# Oral examination: a proton pair for 200 seconds of storage

*The task is to choose a molecule and a magnet that keep nuclear singlet order for a mean lifetime of at least 200 s. Singlet order is the departure of the singlet population from one quarter; its mean lifetime is the area under the normalized decay curve. The sheet on the table shows relaxation-theory results for a model pair: two protons 2 Å apart, tumbling with a correlation time of 50 ps at 9.4 T, with random local fields that are largely, but not wholly, the same at both nuclei.*

**Examiner:** Start with the blue curve in panel (a). What is the ripple?

**Student:** The two protons have different shifts, so the singlet isn't an eigenstate. Population swings into the central triplet state, T₀, and back. The fifth maximum after the start lies near 4.5 s, which makes about 1.1 Hz. That fits $\sqrt{J_c^2+\Delta\nu^2}=\sqrt{1^2+0.5^2}=1.12$ Hz, with $J_c$ the scalar coupling and $\Delta\nu$ the shift difference.

**Examiner:** A swing gives back what it takes. Why does the curve sink?

**Student:** The dipolar coupling between the protons leaves the singlet alone but disturbs T₀. The phase between the two is lost, and the return is no longer complete. You can see the ripple die out while the descent goes on. The random fields add a loss of their own where they differ between the nuclei.

**Examiner:** Now panel (b). Give me a selection rule for 200 s.

**Student:** I mark where each black curve crosses the dotted line, and divide that coupling by the curve's shift difference. All three quotients come out the same within reading error, a little above ten.

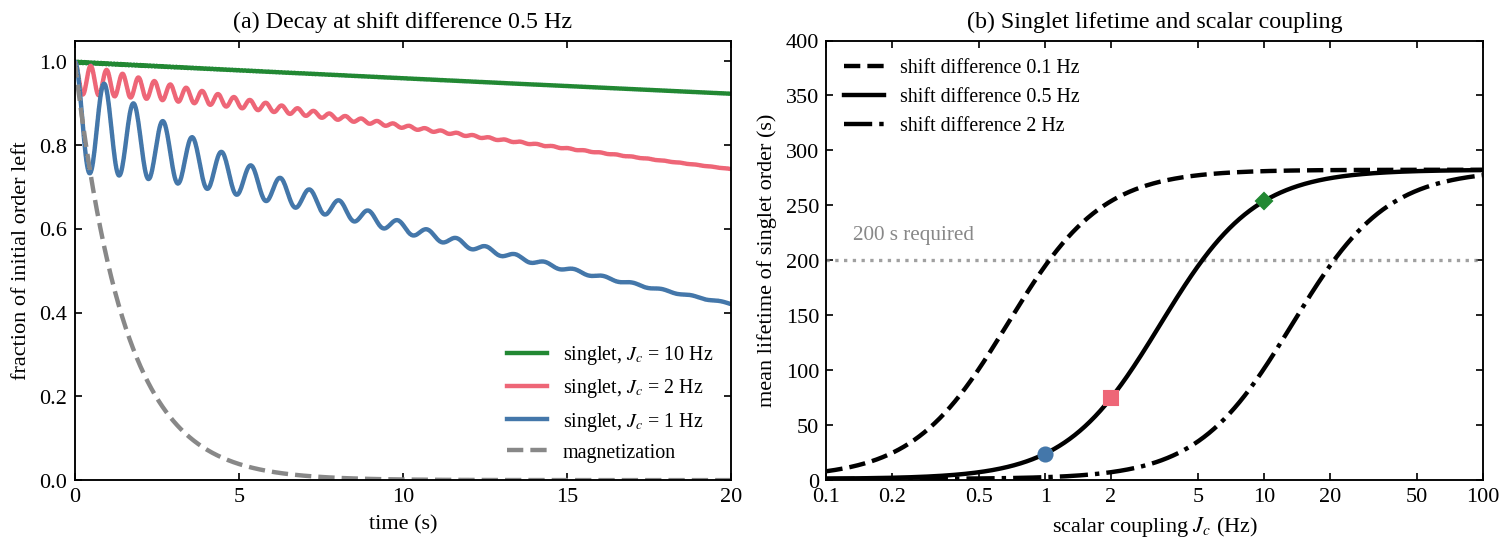

**Examiner:** Why should they agree?

**Student:** Over the range that matters, the leak into the triplet goes as $(\Delta\nu/J_c)^2$. Only the ratio counts, so on a logarithmic axis the curves are one shape moved sideways.

**Examiner:** Suppose the requirement rises to 400 s, with the shift difference still 0.5 Hz. Which coupling?

**Student:** The salmon square gives 75 s at 2 Hz. The leak falls as the square of the coupling, so the lifetime grows as the square. I need a factor of $400/75=5.3$ in lifetime, hence 2.3 in coupling. About 4.6 Hz.

**Examiner:** Find 4.6 Hz on the solid curve.

**Student:** It's still below the dotted line. And further right the curve bends over. It never gets to 400.

**Examiner:** What do the other two curves do?

**Student:** They head for the same ceiling, about 280 s. So there is a loss that depends on neither the coupling nor the shift difference: the part of the random fields that differs between the nuclei. I scaled the whole decay rate when I should have scaled only the leak.

**Examiner:** Repair it, and test the repair.

**Student:** Rates add. At the square, the total is $1/75=0.0133$ s⁻¹ and the ceiling accounts for $1/280=0.0036$ s⁻¹. The leak is the remainder, 0.0098 s⁻¹. At 10 Hz the coupling is five times larger, so the leak is 25 times smaller, 0.0004 s⁻¹. The total becomes 0.0040 s⁻¹, a lifetime of about 250 s. The green diamond is the test, and it agrees.

**Examiner:** Then how do you reach 400 s?

**Student:** By working on the fields. The total may be only 0.0025 s⁻¹. If I keep the 10 Hz pair, 0.0004 of that is leak, which leaves 0.0021 for the fields, against 0.0036 now. The mean square of the field difference has to drop by about 40%. If dissolved oxygen contributes, I'd degas first. More coupling alone can't do it.

**Examiner:** Back to 200 s. The only molecule you can obtain has a coupling of 2 Hz and a shift difference of 0.5 Hz at 9.4 T. Do you reject it?

**Student:** At 9.4 T, yes; that is the salmon square. But the coupling doesn't depend on the magnet, and a chemical shift difference in hertz is proportional to the field. Going straight up from the square to the dashed curve shows what a smaller shift difference would do for the same coupling: it clears the requirement easily.

**Examiner:** That curve is for 0.1 Hz, which means storing at about 1.9 T. Must you go so low?

**Student:** No. A ratio of about 10.5 allows 0.19 Hz, which is reached at 3.6 T. I'd take 3 T for some margin. The shift difference is then 0.16 Hz and the ratio 12.5, compared with 4 at the square. The leak drops to $0.0098\times(4/12.5)^2=0.0010$ s⁻¹. With the ceiling's 0.0036, that gives about 220 s.

**Examiner:** May you keep the same ceiling at 3 T?

**Student:** In this model, nearly. The tumbling is so fast that the fluctuations are almost equally strong at all the frequencies involved. But the model leaves out shielding anisotropy and spin rotation, and its random fields are assumed. For the real sample I'd measure the ceiling first, at a large ratio of coupling to shift difference, and then recalculate the ratio I need.

**Examiner:** Your order, then?

**Student:** The 2 Hz molecule, stored at 3 T.